Dear colleague,

For your heralded two-photon state at 800 nm on the 100-cell array, the chance of exactly two clicks is easy to overstate by a large factor. Below is a wrong derivation, the symptom that exposes it, and the mended one.

## Premises and conventions

- The herald delivers the number state $|n\rangle$ of one optical mode, with $n\ge 1$; in your setting $n=2$.
- The light is shared evenly among $N$ equal cells, and all other input modes are in the vacuum.
- Each cell reports "click" or "no click" once per gate. There are no dark counts, no afterpulses and no cross-talk.
- $\eta$ is the overall detection efficiency at your wavelength, the same for every cell. Here $\eta=$ 0.1.

I write $P_n(k)$ for the probability of exactly $k$ clicks, whichever cells give them.

First we need the probability that a chosen group of cells stays dark. For a group of $N-m$ cells, the no-click operator acts on the input mode as $:\!e^{-\lambda \hat n}\!:$, where the colons denote normal ordering, $\hat n=a^\dagger a$ and $\lambda=\eta(N-m)/N$. The vacuum inputs drop out of the normally ordered expectation value. Since $\langle n|a^{\dagger j}a^j|n\rangle=n!/(n-j)!$ for $j\le n$ and zero for $j>n$,

$$\langle n|:\!e^{-\lambda\hat n}\!:|n\rangle=\sum_{j=0}^{n}\binom{n}{j}(-\lambda)^j=(1-\lambda)^n .$$

Hence the probability that all cells outside a chosen set of $m$ cells stay dark is

$$G_m=\left[1-\eta+\frac{m\eta}{N}\right]^n .$$

## An attempt that is wrong

**The following argument and its result are wrong.**

"Pick the $k$ cells that click. There are $\binom{N}{k}$ choices. For each choice the other $N-k$ cells must stay dark, which has probability $G_k$. Therefore the chance of $k$ clicks is

$$W_n(k)=\binom{N}{k}\left[1-\eta+\frac{k\eta}{N}\right]^n .\text{"}$$

For your setting this gives a two-click "probability" of 4027.3398. **Wrong answer.**

## The symptom

A probability cannot exceed 1, and this one does. The one-click value, 81.1801, does so too.

Two further checks point to the cause:

1. Set $\eta=0$. No cell can click, yet the formula returns $W_n(k)=\binom{N}{k}$, the number of ways to choose $k$ cells.
2. Ask for three clicks from two photons. Without dark counts or cross-talk the answer must be zero, yet the formula gives 131851.6353.

Rescaling all the values by a common factor does not help. The ratio of two-click to one-click values would remain 49.6, whereas the correct ratio, derived below, is 0.0550.

## The faulty line

The fault lies in "for each choice the other $N-k$ cells must stay dark, which has probability $G_k$", used as if it were the probability of the whole pattern. Darkness outside the chosen set is necessary, but it does not make every cell inside the set click. $G_k$ therefore includes patterns in which some or all of the chosen cells are dark as well.

The overcount can be written down. A pattern with $m$ clicks fits inside $\binom{N-m}{k-m}$ different sets of $k$ cells, and is counted once for each:

$$W_n(k)=\sum_{m=0}^{k}\binom{N-m}{k-m}P_n(m).$$

The term $m=k$ is the wanted probability. All the others are surplus.

## The mended derivation

Let $p(S)$ be the probability that the cells of the set $S$ click and all others stay dark. Sorting the events in $G_{|S|}$ by the cells that really click gives

$$G_{|S|}=\sum_{R\subseteq S}p(R).$$

Inclusion–exclusion inverts this relation:

$$p(S)=\sum_{T\subseteq S}(-1)^{|S|-|T|}G_{|T|}.$$

To verify it, insert the first relation into the second. The coefficient of $p(R)$ is then the sum of $(-1)^{|S|-|T|}$ over all $T$ with $R\subseteq T\subseteq S$. With $d=|S|-|R|$ this sum is $(1-1)^d$, which vanishes for $d>0$ and equals 1 for $R=S$.

For $|S|=k$ there are $\binom{k}{j}$ subsets $T$ with $k-j$ cells. Multiplying by the $\binom{N}{k}$ choices of $S$ gives

$$\boxed{P_n(k)=\binom{N}{k}\sum_{j=0}^{k}(-1)^j\binom{k}{j}\left[1-\eta+\frac{(k-j)\eta}{N}\right]^n}$$

for $0\le k\le N$. The wrong attempt kept the $j=0$ term and dropped the rest.

For two photons the sums reduce to

$$P_2(0)=(1-\eta)^2,$$

$$P_2(1)=N(G_1-G_0)=2\eta(1-\eta)+\frac{\eta^2}{N},$$

$$P_2(2)=\binom{N}{2}(G_2-2G_1+G_0)=\eta^2\left(1-\frac1N\right).$$

They add up to $(1-\eta+\eta)^2=1$. For $k=3$ the sum is a third difference of a quadratic in the number of cells, so it vanishes, as it must.

There is also a check that avoids inclusion–exclusion. $G_m$ is a product of $n$ equal factors, just as for $n$ independent photons that are each lost with probability $1-\eta$ or detected in any given cell with probability $\eta/N$. Because the $G_m$ fix all the $P_n(k)$, we may add such photons one at a time. Two clicks from two photons require the first to be detected, with probability $\eta$, and the second to be detected in a different cell, with probability $\eta(N-1)/N$. The product is $P_2(2)$ again. The remaining $\eta^2/N$ is the chance that both are detected in the same cell, and it appears in $P_2(1)$.

## The size of the error in your setting

| Clicks $k$ | Wrong $W_2(k)$ | Correct $P_2(k)$ | Error $W_2(k)-P_2(k)$ |
|---|---:|---:|---:|
| 0 | 0.8100 | 0.8100 | 0 |
| 1 | 81.1801 | 0.1801 | 81.0000 |
| 2 | 4027.3398 | 0.0099 | 4027.3299 |
| 3 | 131851.6353 | 0 | 131851.6353 |

The wrong two-click value is too large by a factor of 4.07 × 10⁵. The overcount formula shows where it comes from:

- gates with no click contribute 4009.5000;
- gates with one click contribute 17.8299;
- gates with two clicks contribute 0.0099.

Most of the wrong value is thus made of gates in which nothing clicked, each counted once for every pair of cells.

Detection efficiency $\eta$ is varied in the plot of the wrong $W_2(2)$ and the correct $P_2(2)$, with two photons and $N=$ 100 cells held fixed. As $\eta$ falls, the correct probability drops towards zero while the wrong value climbs. The two come closest at $\eta=1$, but even there the wrong value is 1.98, still above the limit of 1.

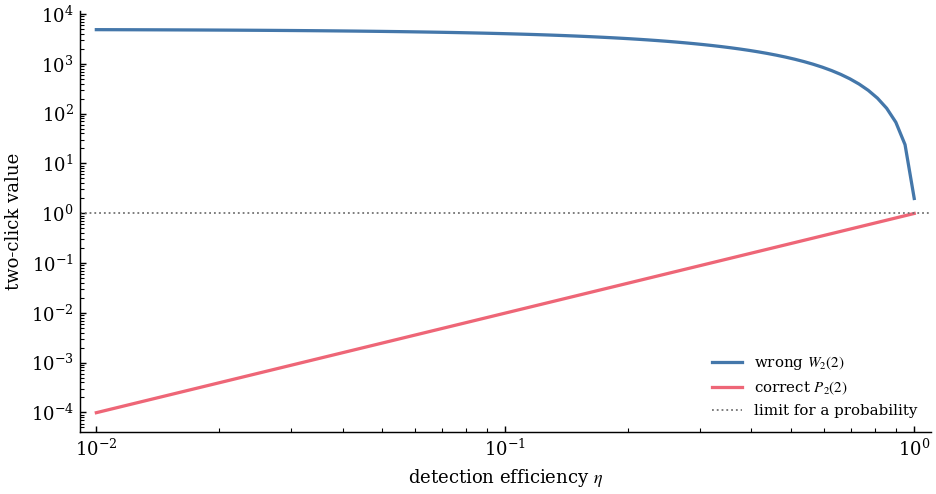

In a run of 10000 heralded gates, you should expect on average 1801 gates with one click and 99 with two. The wrong formula would predict 4.03 × 10⁷ two-click gates, more than the number of gates in the run.